\section*{Residual film and underlayer loss in a two-step etch with soft landing}

A silicon--germanium (SiGe) film lies on silicon. A high-bias step removes most of the film quickly, and a low-bias step with a higher selectivity to silicon removes the rest. Two questions are answered here: how much film can the second step find, and how much silicon can it remove? Cover the text below each \textbf{Predict} and answer before reading on.

\section*{1. Premises and conventions}

The etch proceeds vertically, and each site on the wafer is described by its own film thickness and its own rates. At a given site,
\begin{equation}
d=h(1+a),\qquad v_1=r_1(1+b),\qquad v_2=r_2(1+c),
\label{site}
\end{equation}
where $d$ is the film thickness, $v_1$ the film etch rate in the fast step and $v_2$ that in the selective step. The nominal values are $h$, $r_1$ and $r_2$. The deviations are bounded by
\begin{equation}
|a|\le u,\qquad |b|\le w,\qquad |c|\le w,\qquad 0\le u<1,\quad 0\le w<1 .
\label{range}
\end{equation}
Thus $u$ and $w$ are half-widths relative to the nominal value, and at least one of them is taken to be positive.

Four further premises complete the model.
\begin{enumerate}
\item Within a step, each local rate is constant in time.
\item Silicon is etched at a site from the moment the film there has gone. Its local rate is $v_1/S_1$ in the fast step and $v_2/S_2$ in the selective step. The selectivities $S_1$ and $S_2$ are therefore ratios of local rates, and they are the same at all sites.
\item The fast step stops at the instant when the first site clears.
\item The selective step is timed. Its duration is the shortest one that guarantees clearing for every combination of deviations allowed by \eqref{range}.
\end{enumerate}

Two sites will mark the extremes. Site A is thin and fast: $a=-u$, $b=c=w$. Site B is thick and slow: $a=u$, $b=c=-w$.

\section*{2. When does the fast step stop?}

\textbf{Predict:} which combination of thickness and rate gives the earliest possible clearing?

A site clears after the time $d/v_1$. This quotient increases with $a$ and decreases with $b$, so its smallest possible value belongs to the thinnest film and the highest rate. The actual stopping time $T_1$, which is the smallest clearing time on the wafer, therefore obeys
\begin{equation}
T_1\ge\tau_1,\qquad \tau_1=\frac{h(1-u)}{r_1(1+w)} .
\label{tau}
\end{equation}
Equality holds if the wafer contains site A.

\section*{3. How much film can remain?}

\textbf{Predict:} where is the thickest residue, and is it simply the thickness difference $2uh$?

At the stopping time the residue at a site is $\rho=d-v_1T_1$. It is nowhere negative, because no site has cleared before $T_1$. It is largest when $d$ is large and when $v_1$ and $T_1$ are small. Inserting the three extreme values gives
\begin{equation}
\rho\le h(1+u)-r_1(1-w)\tau_1
= h\left[(1+u)-(1-u)\frac{1-w}{1+w}\right]\equiv hq .
\label{residue}
\end{equation}
To simplify $q$, put both terms over the denominator $1+w$. The numerator becomes
\begin{equation}
(1+u)(1+w)-(1-u)(1-w)=2(u+w),
\label{numerator}
\end{equation}
since the terms $1$ and $uw$ cancel while the linear terms add. Hence
\begin{equation}
q=\frac{2(u+w)}{1+w}.
\label{q}
\end{equation}
The bound $hq$ is reached if the wafer contains both A and B: A stops the step at $\tau_1$, and B then carries the residue $hq$. For $w=0$ the residue is $2uh$. For $u=0$ it is $2wh/(1+w)$, so a film of uniform thickness still leaves a residue when the rates differ. The nominal rate $r_1$ has cancelled: a faster first step shortens $\tau_1$ but leaves the same thickness behind.

\section*{4. How long must the selective step last?}

\textbf{Predict:} should the residue $hq$ be divided by the nominal rate $r_2$?

No. The site with the thickest residue may also be the slowest in the second step, as B is. The guaranteed clearing time is thus
\begin{equation}
t_2=\frac{hq}{r_2(1-w)}=\frac{2h(u+w)}{r_2(1-w^2)} .
\label{t2}
\end{equation}
A shorter step would leave film at B, so this is the duration required by premise 4.

\section*{5. How much silicon is lost?}

\textbf{Predict:} does $S_1$ enter the answer?

During the fast step no silicon is exposed, because the step ends when the first site clears. The loss in that step is zero whatever the value of $S_1$.

In the selective step, a site with residue $\rho$ clears after the time $\rho/v_2$. Its silicon is then etched for the remaining time $t_2-\rho/v_2$ at the rate $v_2/S_2$. The local loss is
\begin{equation}
\ell=\frac{v_2}{S_2}\left(t_2-\frac{\rho}{v_2}\right)=\frac{v_2t_2-\rho}{S_2}.
\label{local}
\end{equation}
This increases with $v_2$ and decreases with $\rho$. Since $v_2\le r_2(1+w)$ and $\rho\ge0$,
\begin{equation}
\ell\le L,\qquad
L=\frac{r_2(1+w)t_2}{S_2}
=\frac{hq}{S_2}\,\frac{1+w}{1-w}
=\frac{2h(u+w)}{S_2(1-w)} .
\label{loss}
\end{equation}
The last form follows from \eqref{q}, whose denominator $1+w$ cancels the factor $1+w$ from the fast silicon rate. On a wafer with A and B the bound is reached at A, where $\rho=0$ and $v_2=r_2(1+w)$.

The factor $1+w$ depends on the convention for the silicon rate. Suppose instead that silicon etches at the uniform rate $r_2/S_2$ while the film rate keeps its spread. No site is exposed for longer than $t_2$, so the bound becomes
\begin{equation}
L_{\rm uniform}=\frac{r_2t_2}{S_2}=\frac{hq}{S_2(1-w)} .
\label{uniform}
\end{equation}
The rest of the text keeps premise 2 and hence \eqref{loss}.

\textbf{Predict:} which raises $L$ more, a small increase of $u$ or an equal increase of $w$?

Differentiation of \eqref{loss} gives
\begin{equation}
\frac{\partial L}{\partial u}=\frac{2h}{S_2(1-w)},\qquad
\frac{\partial L}{\partial w}=\frac{2h(1+u)}{S_2(1-w)^2}.
\label{slopes}
\end{equation}
The second slope is $(1+u)/(1-w)$ times the first. This ratio exceeds 1 when $u$ or $w$ is positive, so the increase of the rate spread costs more silicon.

\section*{6. What has the fast step gained?}

Compare the sequence with a single timed step of nominal rate $r$, selectivity $S$ and the same spreads. It must last $T=h(1+u)/[r(1-w)]$ to clear B. The silicon loss at a site is the film thickness that could have been removed in the time $T$, minus the film actually present, divided by $S$. It is largest at A:
\begin{equation}
L_{\rm single}=\frac{r(1+w)T-h(1-u)}{S}
=\frac{h}{S}\,\frac{(1+u)(1+w)-(1-u)(1-w)}{1-w}
=\frac{2h(u+w)}{S(1-w)} .
\label{single}
\end{equation}

\textbf{Predict:} set $S=S_2$. Is the loss larger or smaller than in the two-step etch?

It is the same. The soft landing has the loss bound of an etch done entirely with the selective step. Its gain is time. On a wafer with A and B, the selective step alone takes $h(1+u)/[r_2(1-w)]$, and the sequence takes $\tau_1+t_2$. The difference is
\begin{equation}
\Delta t=\frac{h(1+u)}{r_2(1-w)}-\tau_1-t_2
=\frac{h(1-u)}{1+w}\left(\frac1{r_2}-\frac1{r_1}\right),
\label{saved}
\end{equation}
where $(1+u)(1+w)-2(u+w)=(1-u)(1-w)$ was used. Time is saved when $r_1>r_2$.

\section*{7. What if the fast step stops late?}

Now relax premise 3 on a wafer with A and B. Let the fast step run on for a time $\delta$ after A has cleared, with $0\le\delta\le hq/[r_1(1-w)]$. The upper limit is the moment when B clears.

\textbf{Predict:} the delay exposes silicon to the fast step, but it also thins the residue. Which effect wins?

The largest residue, at B, falls to $hq-r_1(1-w)\delta$. Division by $r_2(1-w)$ gives the new duration of the selective step,
\begin{equation}
t_2'=t_2-\frac{r_1}{r_2}\,\delta .
\label{late}
\end{equation}
No site has its silicon exposed for longer than $\delta$ in the fast step and $t_2'$ in the selective step, and A reaches both limits at the highest rates. The largest loss is therefore
\begin{equation}
L(\delta)=\frac{r_1(1+w)\delta}{S_1}+\frac{r_2(1+w)t_2'}{S_2}
=L+r_1(1+w)\,\delta\left(\frac1{S_1}-\frac1{S_2}\right).
\label{delay}
\end{equation}
For $S_2>S_1$ the exposure wins and the loss grows in proportion to the delay. The selectivity of the fast step drops out at $\delta=0$, which is the stopping rule of premise 3. At the upper limit of $\delta$ the selective step has shrunk to zero, and \eqref{delay} becomes \eqref{single} with $S=S_1$.

\section*{8. Numerical illustration: SiGe over silicon}

Take a model SiGe film of nominal thickness $h=$ 40~nm on silicon, on a wafer that contains sites A and B. The spreads are assumed to be $u=$ 0.04 and $w=$ 0.06. The high-bias step has the assumed rate $r_1=$ 1.5~nm/s and the assumed selectivity $S_1=$ 2. The low-bias step has the assumed values $r_2=$ 0.2~nm/s and $S_2=$ 20. The results below belong to this model.

\textbf{Predict:} estimate the residue from $2(u+w)h$ before using the full formula.

The estimate is 8~nm. Equation \eqref{q} gives $q=$ 0.189 and a largest residue of 7.55~nm. The high-bias step stops after 24.2~s, and the low-bias step must last 40.1~s. Three ways to clear the same film compare as follows.

\begin{center}
\begin{tabular}{lcc}
Schedule & Total time (s) & Largest silicon loss (nm)\\
\hline
High bias alone & 29.5 & 4.26\\
Low bias alone & 221 & 0.426\\
High bias, then low bias & 64.3 & 0.426
\end{tabular}
\end{center}

The sequence has the silicon loss of the low-bias etch and saves 157~s. If the high-bias step stops late by an assumed 1~s, \eqref{delay} adds 0.716~nm to the loss, which is more than the whole loss with a punctual stop. The largest silicon loss then becomes 1.14~nm.

The late stop of the fast step, \eqref{delay}, is plotted for the assumed $S_1=$ 2 and two higher selectivities, with $h=$ 40~nm, $u=$ 0.04, $w=$ 0.06, $r_1=$ 1.5~nm/s, $r_2=$ 0.2~nm/s and $S_2=$ 20 held fixed. All three lines start from the same loss of 0.426~nm at $\delta=0$, where $S_1$ has no effect, and the line with the lowest $S_1$ rises most steeply. At the right edge, where B is about to clear, that line comes close to the 4.26~nm of the high-bias step alone.

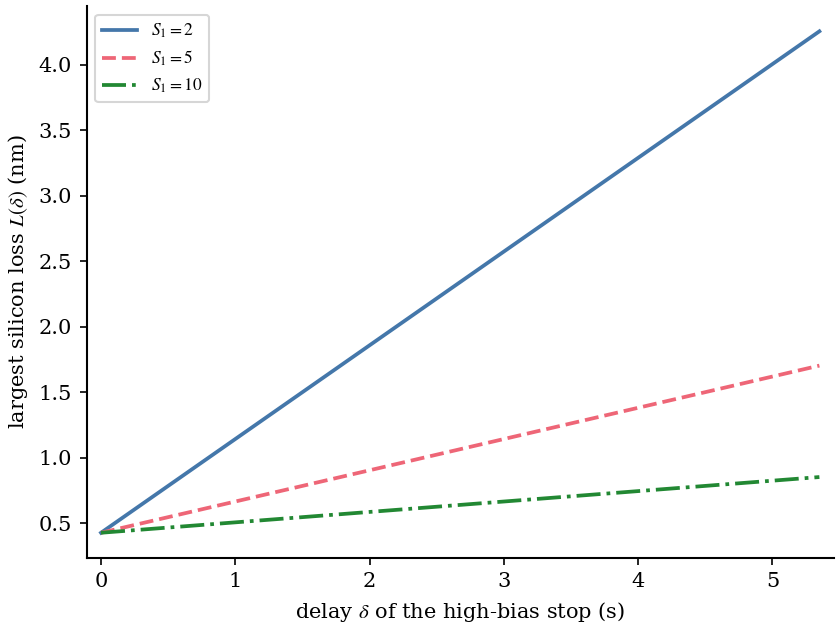

